# Curvature from laser spot spacing at oblique incidence

## Geometry and claim

I put the origin on the reflecting face of the sample, with $z$ along the normal on the side of the light and $xz$ as the plane of incidence. I take the face to be

$$z=h(x,y)=\tfrac12\left(\kappa_x x^2+\kappa_y y^2\right).$$

The principal axes of curvature thus lie in and across the plane of incidence, and the tangent plane at the origin stays fixed as the sample bends. Positive curvature is concave as seen from the light. The sample starts flat, so $\kappa_x$ and $\kappa_y$ are also the curvature changes $\Delta\kappa_x$ and $\Delta\kappa_y$.

The angle of incidence $\theta$ is measured from $z$, with $0\le\theta<\pi/2$, and I write $s=\sin\theta$, $c=\cos\theta$. The incident direction, the direction reflected by the flat sample, and their transverse unit vectors in the plane of incidence are

$$\mathbf g_i=(s,0,-c),\quad \mathbf g_r=(s,0,c),\quad \mathbf e_i=(c,0,s),\quad \mathbf e_r=(c,0,-s).$$

For a point $\mathbf R$, I use the coordinates $u=\mathbf R\cdot\mathbf e_i$, $v=y$ across the incident light. For the reflected light I use $U=\mathbf R\cdot\mathbf e_r$, $V=y$ across it and $\zeta=\mathbf R\cdot\mathbf g_r$ along it. The detector is the plane $\zeta=L$.

One pair of parallel beams enters at $(u,v)=(\pm d_0/2,0)$ and a second at $(0,\pm d_0/2)$. Their spacings on the detector are $d_\parallel$ and $d_\perp$, counted negative if the beams have crossed, and $\Delta d=d-d_0$. I want to show that

$$\boxed{\;\Delta\kappa_x=-\frac{\Delta d_\parallel}{d_0}\,\frac{\cos\theta}{2L},\qquad \Delta\kappa_y=-\frac{\Delta d_\perp}{d_0}\,\frac{1}{2L\cos\theta}\;}\tag{1}$$

## Route 1: tracing rays with the law of reflection

The ray labelled $(u,v)$ meets the face at $\mathbf P=(x,y,h)$, where

$$u=xc+hs,\qquad v=y.\tag{2}$$

I call the slopes there $p=\kappa_x x$ and $q=\kappa_y y$. A normal to the face is $\mathbf N=(-p,-q,1)$, with $N^2=1+p^2+q^2$ and $\mathbf g_i\cdot\mathbf N=-(c+sp)$. Specular reflection reverses the normal component of the direction, so the ray leaves along

$$\mathbf g=\mathbf g_i-2\,\frac{\mathbf g_i\cdot\mathbf N}{N^2}\,\mathbf N=\mathbf g_i+\frac{2(c+sp)}{N^2}\,(-p,-q,1).$$

To project this on the detector axes I need $\mathbf g_i\cdot\mathbf e_r=2sc$, $\mathbf N\cdot\mathbf e_r=-(s+cp)$, $\mathbf g_i\cdot\mathbf g_r=-\cos2\theta$ and $\mathbf N\cdot\mathbf g_r=c-sp$. Putting each component over the denominator $N^2$ gives

$$g_U=\frac{2(sc\,q^2-p)}{N^2},\qquad g_V=-\frac{2q(c+sp)}{N^2},\qquad g_\zeta=\frac{1-p^2-q^2\cos2\theta}{N^2}.$$

The reflected ray starts at $U=xc-hs=u-2hs$, $V=v$ and $\zeta=xs+hc$. It has the axial distance $L-xs-hc$ left to travel, with transverse slopes $g_U/g_\zeta$ and $g_V/g_\zeta$. It therefore lands at

$$\begin{aligned}U&=u-2hs+(L-xs-hc)\,\frac{2(sc\,q^2-p)}{1-p^2-q^2\cos2\theta},\\[4pt] V&=v-(L-xs-hc)\,\frac{2q(c+sp)}{1-p^2-q^2\cos2\theta}.\end{aligned}\tag{3}$$

I have expanded nothing so far. For a flat sample (3) gives $U=u$ and $V=v$, which identifies $d_0$ with the initial spacing on the detector.

Now I keep the terms of first order in $u$ and $v$. The height $h$ is of second order, so (2) gives $x=u/c$, and the slopes become $p=\kappa_x u/c$ and $q=\kappa_y v$. Equation (3) reduces to $U=u-2Lp$ and $V=v-2Lcq$, that is,

$$U=\left(1-\frac{2L\kappa_x}{c}\right)u,\qquad V=\left(1-2Lc\,\kappa_y\right)v.\tag{4}$$

The spacing of a pair is the difference of (3) between the entry points $+d_0/2$ and $-d_0/2$. Terms of even order cancel in that difference, so the first omitted term is cubic in $d_0$:

$$\frac{\Delta d_\parallel}{d_0}=-\frac{2L\kappa_x}{c}+O(d_0^2),\qquad \frac{\Delta d_\perp}{d_0}=-2Lc\,\kappa_y+O(d_0^2).$$

Solving for the curvatures gives (1).

The two cosines enter at different steps. In the plane of incidence a slope $p$ turns the ray by $2p$, and the footprints are stretched to a separation $d_0/c$. Across the plane the footprints stay $d_0$ apart, and a slope $q$ turns the ray by $2cq$.

## Route 2: the centroid of a reflected wave

Here I use no rays and no local normal. Each beam is a monochromatic scalar wave of wave number $k$, with time factor $e^{-i\omega t}$. Phase matching along a flat face conserves the tangential wave vector, which selects $\mathbf g_r$ as the direction of the reflected carrier. I write the incident and reflected fields as

$$E_i=a(u,v)\,e^{ik\,\mathbf g_i\cdot\mathbf R},\qquad E_r=b(U,V,\zeta)\,e^{ik\,\mathbf g_r\cdot\mathbf R},$$

with slowly varying envelopes $a$ and $b$ that decay away from the beam.

**Phase imprinted by the face.** I impose $E_r=\rho E_i$ on the face, with a constant complex reflection coefficient $\rho$. At the point $(x,y,h)$ this reads

$$b(xc-hs,\;y,\;xs+hc)\,e^{ik(xs+hc)}=\rho\,a(xc+hs,\;y)\,e^{ik(xs-hc)}.$$

I treat the face as a thin screen: in the envelopes I drop the shifts $\pm hs$ and set $\zeta=0$, while I keep the exponentials whole. Then $x=U/c$, and

$$b(U,V,0)=\rho\,a(U,V)\,e^{i\varphi},\qquad \varphi=-2kc\,h(U/c,V)=-k\left(\frac{\kappa_x}{c}U^2+c\,\kappa_yV^2\right).\tag{5}$$

**Motion of the centroid.** Beyond the screen the envelope obeys the paraxial wave equation

$$2ik\,\partial_\zeta b+\nabla_\perp^2b=0,\tag{6}$$

where $\nabla_\perp$ acts on $U$ and $V$. Multiplying by $b^*$ and taking the imaginary part gives

$$\partial_\zeta|b|^2=-\frac1k\,\nabla_\perp\cdot\operatorname{Im}\left(b^*\nabla_\perp b\right).$$

Integrating over the transverse plane shows that $W=\int|b|^2\,dU\,dV$ is constant. I define the spot position as the centroid $\bar U=W^{-1}\int U|b|^2\,dU\,dV$. Multiplying the last equation by $U$ and integrating by parts, I find

$$\frac{d\bar U}{d\zeta}=\frac{\bar K_U}{k},\qquad \bar K_U=\frac1W\int\operatorname{Im}\left(b^*\,\partial_Ub\right)dU\,dV.$$

By Parseval's theorem, $\bar K_U$ is the mean transverse wave number of the angular spectrum of $b$. Equation (6) multiplies each Fourier component of transverse wave vector $\mathbf K$ by $\exp(-iK^2\zeta/2k)$, which has unit modulus. Hence $\bar K_U$ is constant and the centroid moves on a straight line:

$$\bar U(L)=\bar U(0)+\frac{L}{k}\,\bar K_U.\tag{7}$$

The same steps hold for $\bar V$ and $\bar K_V$.

**Joining the two steps.** Inserting (5) into the integrand of $\bar K_U$ gives

$$\operatorname{Im}\left(b^*\partial_Ub\right)=|\rho|^2\left[\operatorname{Im}\left(a^*\partial_Ua\right)+|a|^2\,\partial_U\varphi\right].$$

By parallel beams I mean that every incident envelope has zero mean transverse wave vector, so the first term integrates to zero. The second gives the intensity-weighted mean of $\partial_U\varphi=-2k\kappa_xU/c$. This gradient is linear in $U$, so its mean is its value at the centroid. For a beam whose incident centroid is $(\bar u,\bar v)$,

$$\bar K_U=-\frac{2k\kappa_x}{c}\,\bar u,\qquad \bar K_V=-2kc\,\kappa_y\,\bar v.$$

In (7) the wave number cancels:

$$\bar U(L)=\left(1-\frac{2L\kappa_x}{c}\right)\bar u,\qquad \bar V(L)=\left(1-2Lc\,\kappa_y\right)\bar v.\tag{8}$$

Subtracting the centroids of two beams that enter $d_0$ apart gives $\Delta d_\parallel/d_0=-2L\kappa_x/c$ and $\Delta d_\perp/d_0=-2Lc\,\kappa_y$, which is (1) again.

On this route both directions share one factor $c$, from the path difference $2hc$. The direction in the plane of incidence gains a further $1/c^2$, because $h$ is quadratic in the stretched coordinate $x=U/c$.

## What each route assumes

**Both routes** take parallel incident beams, a single reflection, a quadratic face without twist, a fixed $\theta$, and a detector normal to $\mathbf g_r$. The distance $L$ runs along the reflected axis through a uniform medium.

Both also normalise by the spacing from a flat sample. If I divided by the spacing from a sample that already had a curvature $\kappa_1$, the inferred change in the plane of incidence would be multiplied by $1/(1-2L\kappa_1/c)$.

Neither route expands in $L\kappa$. The spacings in (4) and (8) stay linear in curvature through the foci at $L=c/(2\kappa_x)$ and $L=1/(2c\kappa_y)$, where they change sign.

**Route 1** assumes geometrical optics, with each spot marked by one ray of zero width and the law of reflection applied to the local normal. The step from (3) to (4) needs, at the footprints,

$$|p|\ll1,\qquad |q|\ll1,\qquad |p|\tan\theta\ll1,\qquad \tfrac12d_0\tan\theta\ll L.$$

The first three conditions are what a small curvature means on this route. Since (3) is unexpanded, I can compute the remainder of (1) from it.

**Route 2** assumes a scalar paraxial wave, which needs small deflections and a beam radius $w$ with $kw\gg1$. The thin screen needs a shift $2|h|s\ll w$. It also needs the illuminated depth $D=(d_0/2+w)\tan\theta$ to be small against both $L$ and the diffraction length $kw^2/2$. The coefficient $\rho$ must be constant over the footprint and over the angular spread of a beam, and the spots must be separate so that each has its own centroid.

Within these premises the beam profile, the wavelength and $\rho$ drop out of (8). A uniform change of reflectance as the film grows therefore leaves the centroids in place. The phase $\varphi$ need not be small, since I did not expand $e^{i\varphi}$.

**Port windows** enter both routes in the same way if they are plane-parallel and normal to the beams. The entrance window leaves the beams parallel. In an exit window of thickness $t_w$ and index $n$, Snell's law divides the small ray slopes of route 1 by $n$. In route 2, $k$ becomes $nk$ in (7) while $\bar K_U$ is conserved. Either way $L$ is replaced by $L-t_w(1-1/n)$.

## Sputtered Mo seen through side ports

I take ports at $\theta$ = 60°, with $L$ = 0.8 m and $d_0$ = 5 mm. As a made-up reading, the spacing in the plane of incidence shrinks by 0.2 mm while 200 nm of Mo is deposited. Equation (1) gives $\Delta\kappa_x$ = 0.0125 m⁻¹, a concave face of radius 80 m.

For equal curvatures, (1) requires $\Delta d_\parallel/\Delta d_\perp=1/\cos^2\theta$, which is 4 at this angle. The perpendicular spacing then shrinks by 0.0500 mm. Leaving out the cosines would double the curvature inferred from the first pair and halve that from the second.

The plot below shows the decrease of both spacings against $\theta$ according to (1), with $\kappa_x=\kappa_y$ = 0.0125 m⁻¹, $L$ = 0.8 m and $d_0$ = 5 mm held fixed. At normal incidence both pairs close by 0.100 mm. As the incidence becomes oblique, the response grows as $1/\cos\theta$ in the plane of incidence and falls as $\cos\theta$ across it, so the same spherical face gives two different readings.

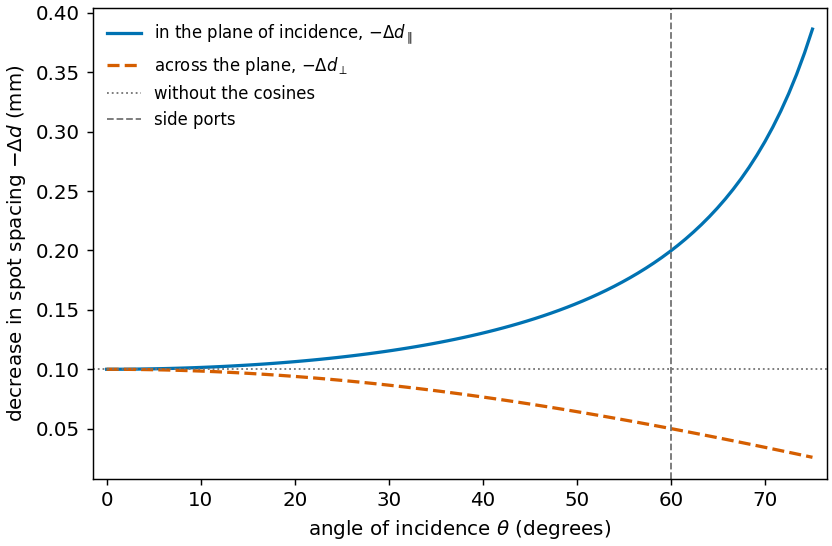

Differentiating (1), an error $\delta\theta$ changes the inferred $\kappa_x$ by the fraction $-\tan\theta\,\delta\theta$ and $\kappa_y$ by the opposite fraction. Here that is 3.0 % per degree. An assumed exit window of thickness 6 mm and index 1.5 would shorten the effective distance by 0.25 %; I leave it out of the other numbers.

**Check of route 1.** The slope at the footprints is $|p|$ = 6.25 × 10⁻⁵, and $d_0\tan\theta/(2L)$ = 0.0054. Solving (2) for the points of reflection and evaluating (3), I get spacing changes that differ from (1) by the fractions 2.1 × 10⁻⁷ in the plane of incidence and 4.7 × 10⁻⁸ across it.

**Check of route 2.** I assume Gaussian beams of wavelength 650 nm and $1/e$ amplitude radius $w$ = 0.5 mm. Then $D$ = 5.2 mm, against a diffraction length of 1.2 m. At $U=d_0/2+w$ the shift $2hs$ is 390 nm and $|\varphi|$ is 2.2 rad.

With $X=U/w$ and $\tau=\zeta/(kw^2)$, the $U$-dependent factor of the solution of (5) and (6) for the beam at $+d_0/2$ is

$$b\propto G^{-1/2}\exp\frac{-AX^2+BX+iB^2\tau/2}{G},\qquad G=1+2iA\tau,$$

where $A=1+ikw^2\kappa_x/c$ and $B=d_0/w$. For the perpendicular pair, $X=V/w$ and $A=1+ikw^2c\,\kappa_y$. Integrating $|b|^2$ numerically for the centroids, without using (7), reproduces both spacing changes to one part in a million.

**Film stress.** I assume a free, isotropic, linearly elastic model substrate of thickness $t_{\rm sub}$ = 0.5 mm and biaxial modulus $M_{\rm sub}$ = 180 GPa. For a thin film of thickness $t_f$ on the illuminated face, with uniform equibiaxial stress and small deflections, Stoney's formula is

$$\sigma=\frac{M_{\rm sub}\,t_{\rm sub}^2\,\Delta\kappa}{6\,t_f},$$

with tension positive. The reading corresponds to a tensile stress of 469 MPa.

I further assume a (001)-textured film with the room-temperature constants of bulk Mo, $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa (compiled values, Blaschke). Zero normal stress gives the biaxial modulus $M_f=C_{11}+C_{12}-2C_{12}^2/C_{11}$ = 514 GPa. The elastic strain of this model film is $\sigma/M_f$ = 0.0912 %.